Symmetry breaking of H₂⁺ at large dimension

How does the electron of H₂⁺ at large dimension respond to a change in bond length, nuclear charge or dimension? At each "Predict", answer before reading on.

The limit potential

Clamp nuclei 1 and 2, each of charge Z, at z = −R/2 and z = +R/2, and omit their constant repulsion. A nonrelativistic electron moves in D dimensions at distances r₁ and r₂ from them and ρ from the axis, with no angular momentum about the axis. Multiply its wavefunction by ρ^((D−2)/2), put κ = (D − 1)/2, and measure lengths in κ² bohr and energies in hartree/κ². Then

H = −(∂²/∂ρ² + ∂²/∂z²)/(2κ²) + (1 − 2/κ + 3/(4κ²))/(2ρ²) − Z/r₁ − Z/r₂.

Here κ² acts as a mass. As D → ∞ at fixed scaled R, the ground-state energy tends to the minimum of

W = 1/(2ρ²) − Z/r₁ − Z/r₂.

Harmonic expansion about a minimum with principal curvatures k and k′ starts the 1/D series, written in powers of 1/κ:

E = W + [(√k + √k′)/2 − 1/ρ²]/κ + …

Our reference is Z = 1 with the nuclei 2 bohr apart at D = 3. There κ = 1, so R = 2.

Finding the minima

Stationary points lie between the nuclei, since elsewhere the axial pulls cannot cancel. In the triangle formed by the three particles, let θ₁ and θ₂ be the angles at the nuclei, with x = cos θ₁ and y = cos θ₂. Axial balance, radial balance and geometry give

x(1 − x²) = y(1 − y²),
1/ρ = Z(sin³θ₁ + sin³θ₂),
R = ρ(cot θ₁ + cot θ₂).

The first equation requires x = y or x² + xy + y² = 1. The choice x = y is the midpoint z = 0, where ZR = x/(1 − x²)² rises with x. The radial and axial curvatures there are

k_ρ = (1 + 3x²)/ρ⁴, k_z = (1 − 3x²)/ρ⁴.

Predict: what happens to the series as the bond lengthens?

The curvature k_z changes sign at x² = 1/3, that is, at

R_c = 3√3/(4Z) = 1.299/Z.

Beyond R_c the midpoint is a saddle, √k_z is imaginary, and the series about it fails. Our reference has k_z = −0.159.

For the second choice, sin²θ₁ = y(x + y) and sin²θ₂ = x(x + y). Put x/y = e^w and C = cosh w. Then xy = 1/(1 + 2C), and with the fractional displacement η = 2z/R,

ZR = (1 + 2C)^(3/2)/(2 + 2C), η = tanh(3w/4).

At w = 0 this gives R = R_c. The slope

g = d ln(ZR)/dw = (2 + C) sinh w/[(1 + 2C)(1 + C)]

is positive for w > 0, so one mirror pair ±w exists beyond R_c and none below. W diverges on the axis, vanishes far from it and is negative somewhere, so it has a minimum: the midpoint for R ≤ R_c, the pair beyond. We follow the well with w > 0. The reference has w = 1.47, η = 0.801 and ρ = 0.959.

Change 1: the bond length

Predict: R becomes 2.2, or 1.8. Which way does η move, and how far?

Stretching weakens the pull of the far nucleus, so η should rise toward 1; compression should lower it. The chain rule gives the size:

Δη ≈ S Δln(ZR), S = 3(1 − η²)/(4g) = 0.560.

The estimates are +0.053 and −0.059. Solving for w at the new lengths gives +0.047 and −0.070.

Predict: does η approach zero linearly under further compression?

For small w, ln(R/R_c) ≈ w²/4 and η ≈ 3w/4. Hence η ≈ (3/2)√(ln(R/R_c)), a square-root approach. At R = 1.32 this estimates 0.190; the full equations give 0.188.

Over what range of bond lengths can each estimate be trusted? The plot shows η against R at Z = 1: the minimum stays at the midpoint up to R_c = 1.299, then splits into a mirror pair that moves toward η = ±1. The square-root estimate follows the steep onset but overshoots as the bond lengthens, while the chain-rule estimate is tangent to the full curve at the reference R = 2 and misses the fall to zero at R_c.

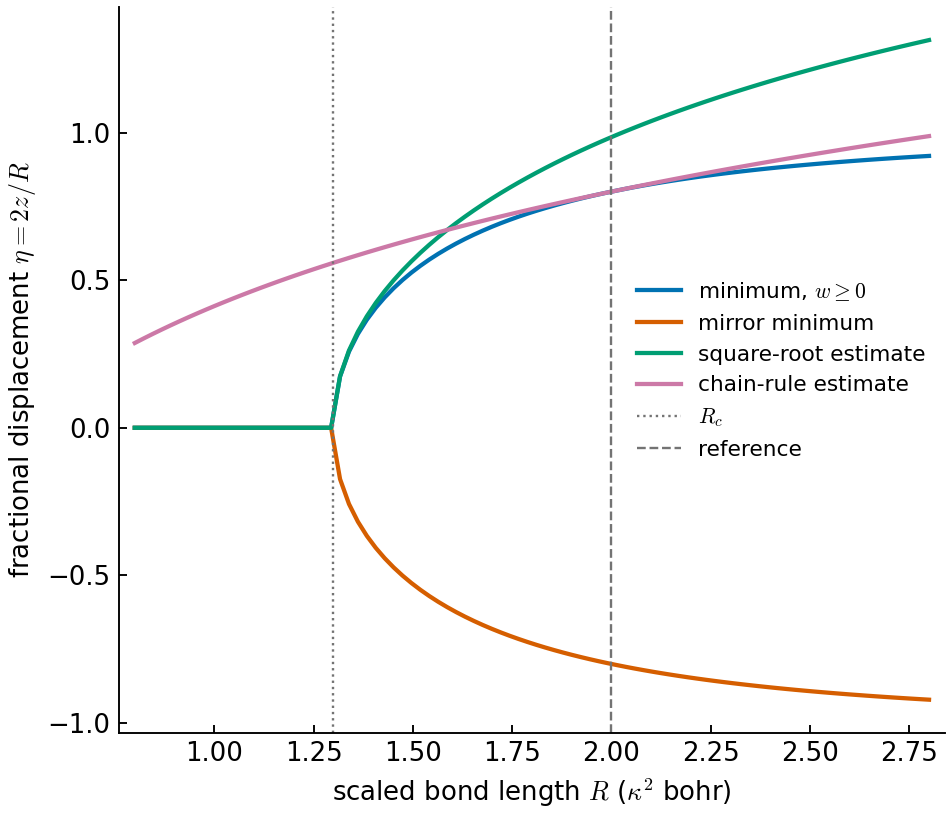

Change 2: both charges

Predict: Z, treated as continuous, rises to 1.1 at the reference R. Does stronger attraction restore the symmetry?

A single nucleus holds the electron at ρ = 1/Z, the minimum of 1/(2ρ²) − Z/ρ. A larger charge therefore shrinks ρ and makes the bond longer by comparison, so the asymmetry should grow. Scaling ρ as 1/Z predicts a fall from 0.959 to 0.872.

The calculation gives ρ = 0.878, and R_c drops to 1.18. The angles depend on Z and R through the product ZR, so η rises to 0.847, just as for the stretch to R = 2.2.

Change 3: one charge

Predict: nucleus 2 alone gains a charge δ = 0.01. Which well becomes deeper, and by how much?

The perturbation −δ/r₂ lowers both wells, and lowers the one near nucleus 2 more. Because W is stationary, the movement of the minima does not enter at first order. A reference minimum lies at distances r₂ = 0.980 and r₁ = 2.04, interchanged in its mirror image, so the depths should differ by

δ(1/r₂ − 1/r₁) = 0.00530.

For the calculation, take Z₁ = Z and Z₂ = Z + δ in the balances Z₁x(1 − x²) = Z₂y(1 − y²) and 1/ρ = Z₁sin³θ₁ + Z₂sin³θ₂. Solving at the reference R puts the well near nucleus 2 lower by 0.00536 in scaled energy.

Change 4: the dimension

Predict: the physical distance stays at 2 bohr while D goes from 3 to 4. How many minima does the corresponding W have?

The length unit κ² grows, so the scaled distance R = 2/κ² shrinks and η should fall. Treating D as continuous, R crosses R_c at

D = 1 + 2√(2/R_c) = 3.48,

so we expect one minimum. At D = 4 the calculation gives R = 0.889 and k_z = +0.712. The displacement η has fallen from 0.801 to zero, and the 1/κ term of the series about the midpoint is real.